\section{Tafel slopes of hydrogen evolution on nickel in KOH}

A nickel contact film is the cathode in 1 M KOH at 298 K. Hydrogen forms through adsorbed atoms H$^*$ on surface sites $*$ in three possible steps:
\begin{equation}
\begin{aligned}
\text{Volmer:}\quad & \mathrm{H_2O}+\mathrm{e}^-+{*}\rightleftharpoons \mathrm{H}^*+\mathrm{OH}^-,\\
\text{Heyrovsky:}\quad & \mathrm{H}^*+\mathrm{H_2O}+\mathrm{e}^-\rightleftharpoons \mathrm{H_2}+\mathrm{OH}^-+{*},\\
\text{Tafel:}\quad & 2\,\mathrm{H}^*\rightleftharpoons \mathrm{H_2}+2\,{*}.
\end{aligned}
\end{equation}
The problems below derive the Tafel slope for each step as the limiting one, and then apply the slopes to the film.

\subsection*{Conventions and premises}

\begin{itemize}
\item The overpotential is $\eta=E_{\mathrm{eq}}-E$, positive for hydrogen evolution. $E_{\mathrm{eq}}$ is the equilibrium potential of the overall reaction in the same solution, with H$_2$ at 1 bar.
\item The current density $j$ is positive for hydrogen evolution. The Tafel slope is $b=\mathrm{d}\eta/\mathrm{d}\log_{10}j$, in volts per decade.
\item $e>0$ is the elementary charge, and $u=\exp(e\eta/k_{\mathrm B}T)$.
\item The sites are equivalent, hold at most one H each, and are filled at random without interactions (Langmuir). The filled fraction is $\theta$, and $N_{\mathrm s}$ is the number of sites per area.
\item Water, OH$^-$ and H$_2$ keep fixed activities at the surface. These activities are part of the rate constants.
\item A change of electrode potential drops in full between the metal and the reacting water molecule.
\item Rates $v_1$ (Volmer), $v_2$ (Heyrovsky) and $v_3$ (Tafel) are net events per site and time. One Tafel event makes one H$_2$.
\end{itemize}

\subsection*{Problem 1: one electron over one barrier}

A cathodic step takes up one electron. The overpotential lowers its forward barrier by $\beta e\eta$, where $\beta$ is the symmetry factor, independent of $\eta$. Find the forward and reverse rate factors, and the Tafel slope when the coverage of the reactant stays constant.

\textbf{Solution.} The overpotential $\eta$ lowers the free energy of the step by $e\eta$. The forward barrier falls by $\beta e\eta$, so the reverse barrier rises by $(1-\beta)e\eta$. With Boltzmann factors for both barriers,
\begin{equation}
\text{forward}\propto u^{\beta},\qquad \text{reverse}\propto u^{-(1-\beta)} .
\end{equation}
If the forward rate alone sets the current and the coverage is constant, then $\ln j=\text{const}+\beta e\eta/k_{\mathrm B}T$, and
\begin{equation}
b=\frac{\ln 10\;k_{\mathrm B}T}{\beta e}. \label{eq:one}
\end{equation}
We take the assumed value $\beta=$ 0.5 for both the Volmer and the Heyrovsky step. At 298 K the unit $\ln 10\,k_{\mathrm B}T/e$ is 59.1 mV, and Eq.~\eqref{eq:one} gives 118 mV per decade.

\subsection*{Problem 2: from step rates to current}

Write the current in the steady state through the rates of the two steps that release H$_2$.

\textbf{Solution.} The Volmer and Heyrovsky steps each consume one electron, so $j=eN_{\mathrm s}(v_1+v_2)$. The coverage is steady when production of H$^*$ equals its removal:
\begin{equation}
v_1=v_2+2v_3 . \label{eq:steady}
\end{equation}
Inserting this gives
\begin{equation}
j=2eN_{\mathrm s}\,(v_2+v_3), \label{eq:current}
\end{equation}
which is two electrons per H$_2$. If H$_2$ leaves by the Heyrovsky step alone, $j=2eN_{\mathrm s}v_1$. If it leaves by the Tafel step alone, $j=eN_{\mathrm s}v_1$. The two prefactors differ, but a constant prefactor drops out of $b$.

\subsection*{Problem 3: coverage with a fast Volmer step}

The Volmer step is in quasi-equilibrium. Let $\Delta G_{\mathrm H}$ be the free energy of $\tfrac12\mathrm{H_2}+{*}\to\mathrm{H}^*$ with H$_2$ at 1 bar, without the configurational entropy of the adsorbed layer. Find $\theta(\eta)$ and its derivative.

\textbf{Solution.} For many sites, Stirling's formula gives the configurational free energy per site as $k_{\mathrm B}T[\theta\ln\theta+(1-\theta)\ln(1-\theta)]$. Its derivative, $k_{\mathrm B}T\ln[\theta/(1-\theta)]$, adds to $\Delta G_{\mathrm H}$.

At $\eta=0$, water plus an electron is in equilibrium with $\tfrac12\mathrm{H_2}+\mathrm{OH}^-$. At overpotential $\eta$ the electron brings an additional $e\eta$. Equilibrium of the Volmer step therefore requires
\begin{equation}
\Delta G_{\mathrm H}+k_{\mathrm B}T\ln\frac{\theta}{1-\theta}=e\eta .
\end{equation}
Solving for the coverage,
\begin{equation}
\frac{\theta}{1-\theta}=Ku,\qquad K=e^{-\Delta G_{\mathrm H}/k_{\mathrm B}T},\qquad
\theta=\frac{Ku}{1+Ku}. \label{eq:iso}
\end{equation}
Half of the sites are filled at $\eta=\Delta G_{\mathrm H}/e$. Differentiation gives
\begin{equation}
\frac{\mathrm{d}\theta}{\mathrm{d}\eta}=\frac{e}{k_{\mathrm B}T}\,\theta(1-\theta). \label{eq:dtheta}
\end{equation}
The kinetic description has to agree. With the factors of Problem 1,
\begin{equation}
v_1=k_1(1-\theta)u^{\beta}-k_{-1}\theta u^{\beta-1}, \label{eq:v1}
\end{equation}
and $v_1=0$ reproduces Eq.~\eqref{eq:iso} when $k_1/k_{-1}=K$.

\subsection*{Problem 4: Volmer limit}

The steps after the Volmer step remove H$^*$ rapidly. Find the Tafel slope and the conditions on $\theta$.

\textbf{Solution.} Equation~\eqref{eq:v1} can be written as
\begin{equation}
v_1=k_1u^{\beta}\left[1-\theta-\frac{\theta}{Ku}\right]. \label{eq:v1b}
\end{equation}
Rapid removal means $\theta\ll1$ and $\theta\ll Ku$. The first condition leaves the sites free, and the second suppresses the reverse step. The bracket then tends to 1, so $j\propto u^{\beta}$ and
\begin{equation}
b_{\mathrm V}=\frac{\ln 10\;k_{\mathrm B}T}{\beta e}. \label{eq:bV}
\end{equation}
The value is 118 mV per decade, for both routes by which H$_2$ can leave.

\subsection*{Problem 5: Heyrovsky limit}

The Volmer step is in quasi-equilibrium, H$_2$ leaves by the Heyrovsky step, and the reverse Heyrovsky rate is dropped. Find $b$ at any coverage, and its two limits.

\textbf{Solution.} The step needs a filled site and an electron, so $v_2=k_2\theta u^{\beta}$ and $j=2eN_{\mathrm s}k_2\theta u^{\beta}$. With Eq.~\eqref{eq:dtheta},
\begin{equation}
\frac{\mathrm{d}\ln j}{\mathrm{d}\eta}=\frac{e}{k_{\mathrm B}T}\left[\beta+(1-\theta)\right],
\end{equation}
and therefore
\begin{equation}
b_{\mathrm H}=\frac{\ln 10\;k_{\mathrm B}T}{(1+\beta-\theta)\,e}. \label{eq:bH}
\end{equation}
\begin{itemize}
\item For $\theta\to0$ the denominator is $(1+\beta)e$, and $b_{\mathrm H}$ is 39.4 mV per decade. The overpotential acts twice: it fills sites in proportion to $u$ and lowers the barrier by $\beta e\eta$.
\item For $\theta\to1$ the denominator is $\beta e$, and $b_{\mathrm H}$ is 118 mV per decade. The sites are full, so the barrier term remains.
\end{itemize}

\subsection*{Problem 6: Tafel limit}

The Volmer step is again in quasi-equilibrium, H$_2$ leaves by the Tafel step, and the reverse Tafel rate is dropped. Find $b$ and the current at full coverage.

\textbf{Solution.} With random filling, both sites of a neighbouring pair are filled with probability $\theta^2$. Hence $v_3=k_3\theta^2$, where $k_3$ does not depend on $\eta$ because no electron is transferred. The current is $j=2eN_{\mathrm s}k_3\theta^2$, and Eq.~\eqref{eq:dtheta} gives
\begin{equation}
b_{\mathrm T}=\frac{\ln 10\;k_{\mathrm B}T}{2(1-\theta)\,e}. \label{eq:bT}
\end{equation}
For $\theta\to0$ this is 29.6 mV per decade. For $\theta\to1$ the slope diverges, because the current reaches the plateau
\begin{equation}
j_{\lim}=2eN_{\mathrm s}k_3 . \label{eq:jlim}
\end{equation}
The plateau does not need quasi-equilibrium. Equations~\eqref{eq:steady} and~\eqref{eq:v1b} with $v_2=0$ give
\begin{equation}
1-\theta=\frac{\theta}{Ku}+\frac{2k_3\theta^2}{k_1u^{\beta}} .
\end{equation}
Both terms on the right vanish as $u$ grows, so $\theta\to1$ for any positive $k_1$ and $k_3$. Dropping the last term returns the isotherm~\eqref{eq:iso}.

\subsection*{Problem 7: the dropped reverse rates}

For Problems 5 and 6, find the ratio of the reverse to the forward rate of the limiting step.

\textbf{Solution.} At $\eta=0$ each step is in equilibrium and $\theta/(1-\theta)=K$. Detailed balance then fixes $k_{-2}/k_2=K$ and $k_{-3}/k_3=K^2$. At overpotential $\eta$, with Eq.~\eqref{eq:iso},
\begin{equation}
\frac{k_{-2}(1-\theta)u^{\beta-1}}{k_2\theta u^{\beta}}=\frac{K}{(Ku)\,u}=u^{-2},\qquad
\frac{k_{-3}(1-\theta)^2}{k_3\theta^2}=\frac{K^2}{(Ku)^2}=u^{-2}. \label{eq:rev}
\end{equation}
At $\eta=$ 0.10 V the ratio is 0.041 percent. The slopes above are those of the forward current.

\subsection*{Problem 8: Volmer and Heyrovsky steps together}

H$_2$ leaves by the Heyrovsky step and its reverse is dropped, but the Volmer step need not be in quasi-equilibrium. Find the steady current, and recover both limits.

\textbf{Solution.} Setting $v_1=v_2$ gives
\begin{equation}
k_1(1-\theta)u^{\beta}-k_{-1}\theta u^{\beta-1}=k_2\theta u^{\beta}.
\end{equation}
The factor $u^{\beta}$ cancels because both steps have the same $\beta$. Then
\begin{equation}
\theta=\frac{k_1}{k_1+k_2+k_{-1}/u},\qquad
j=2eN_{\mathrm s}\,\frac{k_1k_2\,u^{\beta}}{k_1+k_2+k_{-1}/u}, \label{eq:full}
\end{equation}
and the slope is
\begin{equation}
b=\frac{\ln 10\;k_{\mathrm B}T}{(\beta+s)\,e},\qquad s=\frac{k_{-1}/u}{k_1+k_2+k_{-1}/u}. \label{eq:bfull}
\end{equation}
\begin{itemize}
\item If $k_2\ll k_1$, then $s=1/(1+Ku)=1-\theta$, which is the Heyrovsky limit~\eqref{eq:bH}.
\item If $k_2$ is much larger than both $k_1$ and $k_{-1}/u$, then $s\to0$ and $j\to2eN_{\mathrm s}k_1u^{\beta}$, which is the Volmer limit~\eqref{eq:bV}.
\end{itemize}
At large $u$ the current becomes
\begin{equation}
j\to 2eN_{\mathrm s}\,\frac{k_1k_2}{k_1+k_2}\,u^{\beta}. \label{eq:sym}
\end{equation}
Exchanging $k_1$ and $k_2$ leaves this current unchanged, while the coverage changes from $k_1/(k_1+k_2)$ to $k_2/(k_1+k_2)$. In this range the polarization curve cannot tell a nearly empty, Volmer-limited surface from a nearly full, Heyrovsky-limited one.

\subsection*{Problem 9: slopes for a model nickel film in 1 M KOH}

Describe the film by an assumed $\Delta G_{\mathrm H}$ of 0.20 eV, an assumed site density of 15 nm$^{-2}$ and an assumed $k_3$ of 5 s$^{-1}$. Tabulate the coverage and the slopes of the Heyrovsky and Tafel limits at three overpotentials, and find the plateau current.

\textbf{Solution.} The Volmer step is taken in quasi-equilibrium. Equations~\eqref{eq:iso}, \eqref{eq:bH} and~\eqref{eq:bT} give:

\begin{center}
\begin{tabular}{cccc}
$\eta$ (V) & $\theta$ & $b_{\mathrm H}$ (mV/decade) & $b_{\mathrm T}$ (mV/decade)\\
\hline
0.10 & 0.0200 & 40.0 & 30.2\\
0.20 & 0.500 & 59.1 & 59.1\\
0.30 & 0.980 & 114 & 1480
\end{tabular}
\end{center}

At half coverage the two slopes coincide for this $\beta$, so a slope read at that single point does not separate the mechanisms. Below it the Tafel limit has the smaller slope, and above it the larger one. Equation~\eqref{eq:jlim} puts the plateau of the model at 2.40 mA/cm$^2$.

How does the Tafel slope of each limit change as the overpotential fills the sites? The figure shows $b_{\mathrm H}$ and $b_{\mathrm T}$ against $\eta$ for $\Delta G_{\mathrm H}=$ 0.20 eV, $\beta=$ 0.5 and 298 K, with the constant $b_{\mathrm V}$ of the Volmer limit for comparison. The two curves cross at half coverage; beyond it $b_{\mathrm H}$ levels off towards $b_{\mathrm V}$, while $b_{\mathrm T}$ keeps rising steeply.

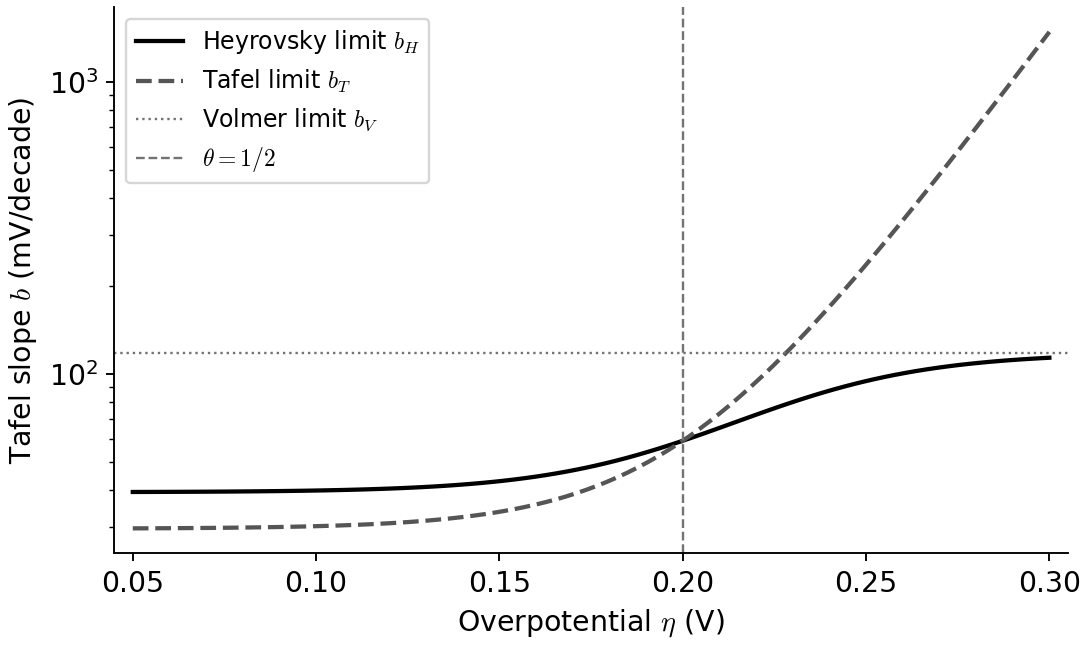

The hydroxide concentration does not appear in the slopes. It is constant along the curve, and $\eta$ is counted from the equilibrium potential of the same solution.

\subsection*{Problem 10: reading a polarization curve}

Made-up readings for the film in 1 M KOH, free of ohmic drop, are:

\begin{center}
\begin{tabular}{cc}
$\eta$ (V) & $j$ (mA/cm$^2$)\\
\hline
0.200 & 0.1\\
0.318 & 1\\
0.436 & 10
\end{tabular}
\end{center}

Each spacing in $\eta$ is good to 1 mV. Which step limits the current?

\textbf{Solution.} Both decades are 118 mV wide. Within the stated uncertainty this is $b_{\mathrm V}$, and also $b_{\mathrm H}$ at full coverage.

\emph{Tafel limit.} Here $j\propto\theta^2$. The third coverage $\theta_3$ is at most 1, and the earlier ones are $\theta_2=\theta_3/\sqrt{10}$ and $\theta_1=\theta_3/10$. By Eq.~\eqref{eq:iso} the first decade has the width
\begin{equation}
\eta_2-\eta_1=\frac{k_{\mathrm B}T}{e}\ln\frac{\sqrt{10}\,(1-\theta_3/10)}{1-\theta_3/\sqrt{10}} ,
\end{equation}
which grows with $\theta_3$. Its upper bound, at $\theta_3=1$, is 36.6 mV. The readings exceed it, so the Tafel limit with a fast Volmer step is excluded.

\emph{Volmer or Heyrovsky limit.} Let H$_2$ leave by the Heyrovsky step, and let $\rho=k_2/k_1$. Equation~\eqref{eq:full} becomes
\begin{equation}
j\propto\frac{u^{\beta}}{1+\rho+1/x},\qquad x=Ku .
\end{equation}
For the $\Delta G_{\mathrm H}$ of Problem 9, the first reading has $x_1=$ 1.00. In the Heyrovsky limit, $\rho\to0$, the first decade would be 84.5 mV wide, less than the readings allow.

For general $\rho$, let the first decade have width $\Delta$, and define $q=10^{\,1-\Delta/b_{\mathrm V}}$ and $x_2=x_1\exp(e\Delta/k_{\mathrm B}T)$. A tenfold rise of $j$ requires $1+\rho+1/x_1=q\,(1+\rho+1/x_2)$, so
\begin{equation}
\rho=\frac{1/x_1-q/x_2}{q-1}-1 . \label{eq:rho}
\end{equation}
For $\Delta<b_{\mathrm V}$, a narrower decade means larger $q$ and smaller $x_2$, hence smaller $\rho$. The narrowest width allowed by the readings, 117 mV, therefore gives a lower bound: $k_2/k_1$ is at least 39. By Eq.~\eqref{eq:full} the coverage stays below $1/(1+\rho)$, which is at most 0.025. On this route the Volmer step limits the current of the model film.

This verdict rests on $\Delta G_{\mathrm H}$. With an assumed 0.10 eV instead, the right-hand side of Eq.~\eqref{eq:rho} is negative at the same width, and the first decade excludes no positive ratio $k_2/k_1$. The slope of 118 mV per decade then leaves both the Volmer limit and the Heyrovsky limit at high coverage open, and a value of $\theta$ would choose between them.